\textbf{Lecturer.} Here is the problem. Tetraethoxysilane (TEOS) and a reactive intermediate formed from it deposit SiO$_2$ in a cylindrical hole of diameter $d=400$ nm and depth $L=2000$ nm. The flat top surface grows at $G=0.2$ nm/s. In our model the intermediate sticks at its first wall collision and supplies an assumed fraction $f=0.2$ of the flat growth. Intact TEOS supplies the rest, with an assumed reaction probability $s=0.002$ per collision.

(a) Find the initial step coverage $S$, the growth rate at the bottom centre divided by $G$, and the bottom growth rate.

(b) Can a lower $s$, at fixed $f$, raise $S$ to 0.9?

Take these premises. Molecules in the hole collide with walls, not with each other. The gas above is isotropic. TEOS that does not react leaves the wall in a random, cosine-law direction. Its density at the mouth equals that above the wafer, and its transport follows the long-tube Knudsen law. The two species do not convert into each other in the hole, and each reacted molecule leaves one SiO$_2$ unit.

\textbf{Student.} So a fifth of the arriving molecules are intermediate?

\textbf{Lecturer.} No, $f$ counts growth, not arrivals. With arrival fluxes $\Phi_1$ for the intermediate and $\Phi_2$ for TEOS, growth is proportional to $\Phi_1+s\Phi_2$. Hence
\begin{equation}
f=\frac{\Phi_1}{\Phi_1+s\Phi_2},\qquad
\frac{\Phi_2}{\Phi_1}=\frac{1-f}{fs}=2000.
\end{equation}

\textbf{Student.} Then why not give the mixture one average sticking probability?

\textbf{Lecturer.} Because each species has its own density profile. Neither profile depends on the other species, so we find each bottom-to-top ratio separately and add the growth rates:
\begin{equation}
S=fS_1+(1-f)S_2 .
\end{equation}
Start with the intermediate. It never leaves a wall it has touched, so the bottom centre receives it along straight lines through the mouth. These lie within an angle $\theta_m$ of the axis, where $\tan\theta_m=(d/2)/L=1/(2a)$ and $a=L/d$. For density $n_1$ and mean speed $v_1$, the flux is
\begin{equation}
\frac{n_1v_1}{4\pi}\int_0^{\theta_m}\cos\theta\,2\pi\sin\theta\,d\theta
=\frac{n_1v_1}{4}\sin^2\theta_m .
\end{equation}
The flat surface receives $n_1v_1/4$, so
\begin{equation}
S_1=\sin^2\theta_m=\frac{1}{1+4a^2}.
\end{equation}

\textbf{Student.} And TEOS bounces, so line of sight is useless there.

\textbf{Lecturer.} Right, we use diffusion. Let $n(z)$ be its density at depth $z$ and $v$ its mean speed. The Knudsen diffusivity is $D=dv/3$, and a wall takes up $svn/4$ per unit area and time. In a slice of the hole, diffusion supplies what the side wall consumes:
\begin{equation}
\frac{\pi d^2}{4}\,\frac{dv}{3}\,\frac{d^2n}{dz^2}=\pi d\,\frac{sv}{4}\,n
\quad\Rightarrow\quad
\frac{d^2n}{dz^2}=\frac{3s}{d^2}\,n .
\end{equation}
The speed cancels. Neglect uptake by the bottom in this balance, so $dn/dz=0$ at $z=L$. Then $n\propto\cosh[\sqrt{3s}\,(L-z)/d]$, and
\begin{equation}
S_2=\frac{n(L)}{n(0)}=\frac{1}{\cosh(a\sqrt{3s})}.
\end{equation}
Together,
\begin{equation}
S=\frac{f}{1+4a^2}+\frac{1-f}{\cosh(a\sqrt{3s})}.
\end{equation}

\textbf{Student.} I object. You compute growth on the bottom, yet you let the bottom consume nothing!

\textbf{Lecturer.} Then let us restore it. The condition becomes $-D\,dn/dz=svn/4$ at $z=L$, and the solution changes to
\begin{equation}
S_2'=\frac{1}{\cosh(a\sqrt{3s})+\tfrac14\sqrt{3s}\,\sinh(a\sqrt{3s})}.
\end{equation}
We can compare the two with numbers. First,
\begin{equation}
a=\frac{2000\text{ nm}}{400\text{ nm}}=5,\qquad
a\sqrt{3s}=0.387.
\end{equation}
These give $S_1=0.0099$ and $S_2=0.929$, so
\begin{equation}
S=0.2\times 0.0099+0.800\times 0.929=0.746.
\end{equation}
With bottom uptake included, $S$ would be 0.740.

\textbf{Student.} Fine, I can see what the shortcut costs. And the growth rate?

\textbf{Lecturer.} Using the simpler formula,
\begin{equation}
SG=0.746\times 0.2\text{ nm/s}=0.149\text{ nm/s}.
\end{equation}
The intermediate contributes 4.0 × 10⁻⁴ nm/s of this, and TEOS the other 0.149 nm/s.

\textbf{Student.} For (b), I would make TEOS less reactive. With $s$ small enough, surely the coverage reaches 0.9.

\textbf{Lecturer.} Test that against the formula. Since $\cosh(a\sqrt{3s})\ge1$,
\begin{equation}
S\le \frac{f}{1+4a^2}+1-f
=1-\frac{4a^2}{1+4a^2}\,f=0.802.
\end{equation}
The answer is no. Bottom uptake cannot rescue you, because it makes the denominator of $S_2'$ larger.

As $s$ falls, the coverage rises but flattens at the ceiling of 0.802, short of the target of 0.9. The curve is the simpler formula for $S$ plotted against $s$, with $f=0.2$ and $a=5$ held fixed.

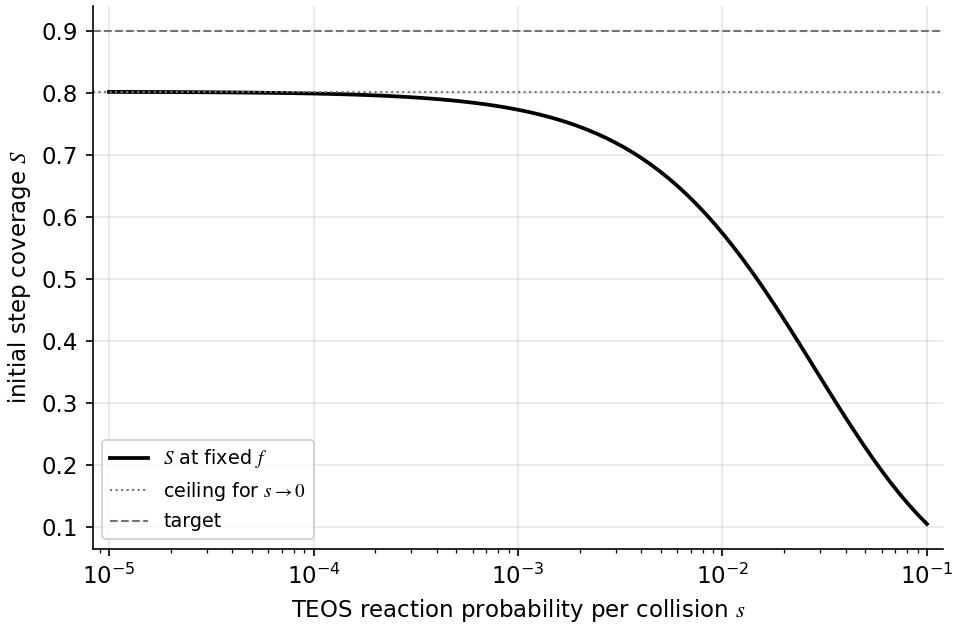

\textbf{Student.} But if I lower $s$ in the reactor, why should $f$ stay fixed?

\textbf{Lecturer.} At fixed arrival fluxes it does not. The first equation shows that $f$ rises as $s$ falls, and the ceiling then drops further. To lift the ceiling in this hole, you must reduce $f$, the intermediate's share of the flat growth.